Dear colleague,

A bent channel guides an X-ray beam completely when every ray meets the wall at a grazing angle that still gives total reflection. The six problems below turn this condition into a minimum bend radius and then apply it to your lead-glass channel.

**Conventions.** The channel is evacuated and has a rectangular bore. Two of its walls are concentric circular cylinders, a distance $d$ apart, and the other two are flat and parallel to the plane of the bend. The radius $R>d/2$ belongs to the centreline, so the inner wall has radius $R_i=R-d/2$ and the outer wall $R_o=R+d/2$. The bend starts at the entrance face and turns through a total angle $\Phi<\pi/2$. All angles $\theta$ are grazing angles, measured from the tangent plane of the wall, in radians. I use ray optics, treat the wall at each hit as its tangent plane, and take the walls as smooth and free of absorption.

## Problem 1. The critical angle

The wall responds to X-rays of angular frequency $\omega$ like free electrons of number density $n_e$. Find its refractive index $n$ and the largest grazing angle $\theta_c$ of total reflection, for $\omega$ above the plasma frequency.

**Solution.** An electron of charge $-e$ in the field $E_0\cos\omega t$ obeys

$$m_e\ddot x=-eE_0\cos\omega t ,\qquad\text{so}\qquad x=\frac{eE_0}{m_e\omega^2}\cos\omega t .$$

The polarisation is $P=-n_e e x$. Dividing it by $\varepsilon_0$ and by the field, and adding 1, gives the relative permittivity

$$n^2=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{n_e e^2}{\varepsilon_0 m_e}.$$

For $\omega>\omega_p$ the index is real and lies between 0 and 1.

The wave-vector component along the wall is the same on both sides. In units of the vacuum wave number it equals $\cos\theta$, which leaves the component normal to the wall inside the glass as $q=\sqrt{n^2-\cos^2\theta}$. The Fresnel amplitudes for the two polarisations are

$$r_s=\frac{\sin\theta-q}{\sin\theta+q},\qquad r_p=\frac{n^2\sin\theta-q}{n^2\sin\theta+q}.$$

If $\cos\theta>n$, then $q$ is imaginary. Numerator and denominator are complex conjugates, and both amplitudes have modulus 1. If $\cos\theta=n$, then $q=0$ and both amplitudes equal 1. If $\cos\theta<n$, then $q$ is real and positive, and both moduli are below 1. Total reflection therefore holds for $\theta\le\theta_c$, with

$$\cos\theta_c=n,\qquad \sin\theta_c=\sqrt{1-n^2}=\frac{\omega_p}{\omega}=\frac{\hbar\omega_p}{E},$$

where $E=\hbar\omega$ is the photon energy.

## Problem 2. The first hit

A ray enters parallel to the axis at a distance $r$ from the centre of the bend, with $R_i\le r<R_o$. Where does it first hit the outer wall, and at what grazing angle?

**Solution.** Put the origin at the centre of the bend, with the $y$ axis in the entrance face and the $x$ axis along the incoming beam. The height above the plane of the bend stays constant along the ray, so the two flat walls are never hit, and two coordinates suffice.

After a path $s$ the ray is at $(s,r)$, at a distance $\sqrt{r^2+s^2}$ from the centre. This distance grows with $s$, so the ray moves away from the inner wall. It reaches the outer wall when

$$s=\sqrt{R_o^2-r^2}.$$

The outward normal there is $(s,r)/R_o$ and the ray direction is $(1,0)$. Their scalar product is the sine of the grazing angle:

$$\sin\theta=\frac{s}{R_o},\qquad \cos\theta=\frac{r}{R_o}.$$

The position of the hit can now be written as $R_o(\sin\theta,\cos\theta)$. Seen from the centre, the channel has turned through exactly $\theta$ between the entrance and the first hit. The first grazing angle thus equals the angle of bend already passed.

## Problem 3. All later hits

Show that the same ray meets the outer wall at the same angle $\theta$ at every later hit, and that it never crosses to the inner wall.

**Solution.** Reflection reverses the component of the direction $\mathbf u=(1,0)$ along the normal $\mathbf n=(\sin\theta,\cos\theta)$:

$$\mathbf u'=\mathbf u-2(\mathbf u\cdot\mathbf n)\,\mathbf n=(\cos2\theta,\,-\sin2\theta).$$

The reflected ray runs along a chord of the outer circle. A chord that makes the angle $\theta$ with the tangent has length $2R_o\sin\theta$, so the next hit lies at

$$R_o(\sin\theta,\cos\theta)+2R_o\sin\theta\,(\cos2\theta,-\sin2\theta)=R_o(\sin3\theta,\cos3\theta).$$

The scalar product of $\mathbf u'$ with the new normal is

$$\cos2\theta\sin3\theta-\sin2\theta\cos3\theta=\sin\theta .$$

The grazing angle is again $\theta$. The second hit is the first one rotated about the centre by $2\theta$, and the same step repeats from there. Hit number $k$ occurs after the channel has turned through $(2k-1)\theta$.

The midpoint of each chord is its point closest to the centre, at the distance $R_o\cos\theta=r\ge R_i$. The ray therefore stays outside the inner wall. The limiting ray with $r=R_i$ touches that wall tangentially and is not deflected by it.

One number, the entrance position $r$, thus fixes the grazing angle for the whole length of the bend. You need to examine the first hit and nothing further.

## Problem 4. The minimum bend radius

The beam fills the channel and the bend turns through $\Phi>\theta_c$. Find the smallest $R$ for which every ray is totally reflected at every hit, and its leading form for small $\theta_c$.

**Solution.** Since $\cos\theta=r/R_o$, the steepest ray is the one with the smallest $r$. It enters along the inner wall:

$$\cos\theta_{\max}=\frac{R-d/2}{R+d/2}.$$

The half-angle formula removes the sums:

$$\tan^2\frac{\theta_{\max}}2=\frac{1-\cos\theta_{\max}}{1+\cos\theta_{\max}}=\frac{d}{2R}.$$

The requirement $\theta_{\max}\le\theta_c$ becomes

$$R\ \ge\ R_*=\frac d2\cot^2\frac{\theta_c}2 .$$

This is sufficient, because then no ray exceeds $\theta_c$. It is also necessary. If $R<R_*$, there are rays with $\theta$ just above $\theta_c$, and they hit the wall after a turn of $\theta$, which is still inside the bend because $\Phi>\theta_c$.

For small angles, $\cot^2x=1/x^2-2/3+O(x^2)$, so

$$R_*=\frac{2d}{\theta_c^2}-\frac d3+O(d\,\theta_c^2).$$

The leading term is the working rule:

$$\boxed{R_{\min}\simeq\frac{2d}{\theta_c^2}}$$

The rule errs on the safe side. Because $\tan x>x$ for $0<x<\pi/2$, the value $2d/\theta_c^2$ is larger than $R_*$, and a channel built to it guides every ray.

Two consequences follow.

- **Link to the index.** The definition of $R_*$ is equivalent to $R_*+d/2=d/(1-\cos\theta_c)$. With $\cos\theta_c=n$ from Problem 1, the smallest outer-wall radius is $d/(1-n)$: the channel width divided by the refractive decrement.
- **Short bends.** If $\Phi\le\theta_c$, every ray that hits the wall at all does so first at an angle $\theta\le\Phi\le\theta_c$. Such a bend guides the full beam at any $R$. At the radius $2d/\theta_c^2$, the condition $\Phi>\theta_c$ means a centreline length above $2d/\theta_c$.

## Problem 5. A bend that is too tight

Let $R<R_*$ and $\Phi\ge\theta_{\max}$, and let the beam fill the entrance uniformly. What fraction $f$ of the rays is still totally reflected at every hit?

**Solution.** A ray is guided if $r/R_o\ge\cos\theta_c$. The guided rays enter in a strip next to the outer wall, between $r=R_o\cos\theta_c$ and $r=R_o$. Since $R<R_*$, this strip is narrower than the channel. Its share of the width is

$$f=\frac{R_o(1-\cos\theta_c)}{d}=\frac{R+d/2}{R_*+d/2}.$$

For $d\ll R$ and small $\theta_c$ this becomes $f\simeq R\,\theta_c^2/(2d)=R/R_{\min}$. The guided share falls in proportion to the bend radius, and the loss begins with the rays nearest the inner wall.

## Problem 6. Your lead-glass channel

The channel is 20 µm wide and 100 mm long, and the photon energy is 10 keV. Model the lead glass by an assumed effective electron density of 1000 per nm³. Find the minimum bend radius and the number of hits of the steepest ray at that radius. Then find what happens if the channel is bent to 1 m instead.

**Solution.** The results below belong to this model glass, since they rest on the assumed density.

*Critical angle.* The density gives a plasma energy $\hbar\omega_p$ of 37.1 eV. Problem 1 then yields $\theta_c=\arcsin(\hbar\omega_p/E)$, which is 3.71 mrad.

*Minimum radius.* The working rule gives

$$R_{\min}\simeq\frac{2d}{\theta_c^2},$$

that is, **2.90 m**. The full expression $R_*$ is smaller by 6.67 µm, which agrees with the $d/3$ of Problem 4. The difference is less than one part in a hundred thousand of the radius.

*Is the bend long enough for the rule to apply?* The length $2d/\theta_c$ is 10.8 mm, which is shorter than your channel. The condition $\Phi>\theta_c$ is met, and the minimum radius is a real requirement here.

*Number of hits.* At the minimum radius the channel turns through $\Phi=L/R_{\min}$, or 34.5 mrad. Hit number $k$ of the steepest ray needs a turn of $(2k-1)\theta_{\max}$. The largest $k$ that fits is 5, so this ray is reflected 5 times, each time at an angle just inside the critical one.

*Bending to 1 m.* The steepest ray now hits at $\theta_{\max}=2\arctan\sqrt{d/(2R)}$, which is 6.32 mrad and exceeds $\theta_c$. The total turn $L/R$ is larger than $\theta_{\max}$, so Problem 5 applies. The guided fraction is 0.345, and the remaining rays lose intensity at each reflection.

The plot below shows the guided fraction against the bend radius for your channel and for widths of 10 and 40 µm, with the photon energy held at 10 keV and the same model glass and channel length. Each curve rises in a nearly straight line and reaches 1 at the minimum radius for its width. A narrower channel therefore tolerates a tighter bend before it loses any rays.

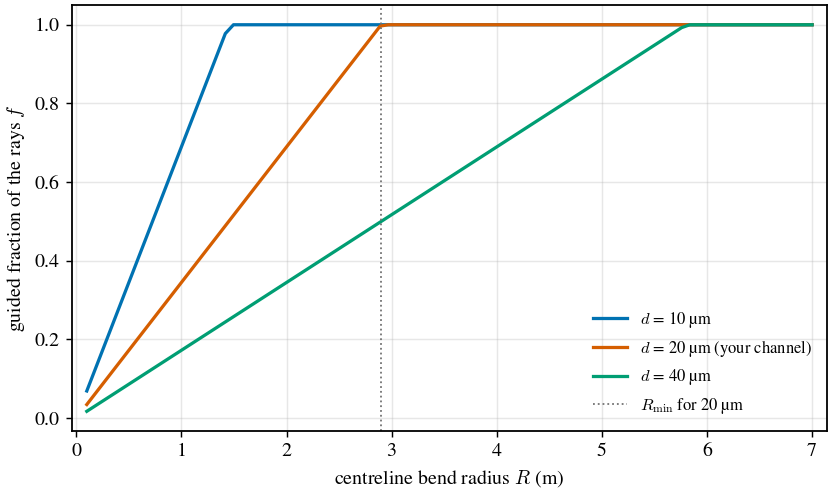

*Keeping that radius.* If the bend of 1 m is fixed by the space you have, the channel width is the quantity to change. Solving $\tan^2(\theta_c/2)=d/(2R)$ for the width gives

$$d_{\max}=2R\tan^2\frac{\theta_c}2 ,$$

or 6.89 µm. A channel of this width in the same model glass guides every ray that enters parallel to its axis.

*Changing the energy.* At fixed $n_e$ and small $\theta_c$, Problem 1 gives $\theta_c\simeq\hbar\omega_p/E$, and the rule becomes

$$R_{\min}\simeq 2d\left(\frac{E}{\hbar\omega_p}\right)^2 .$$

Doubling the photon energy requires four times the bend radius, while halving the channel width halves it. To keep the bend radius when you double the energy, you must reduce the width to a quarter.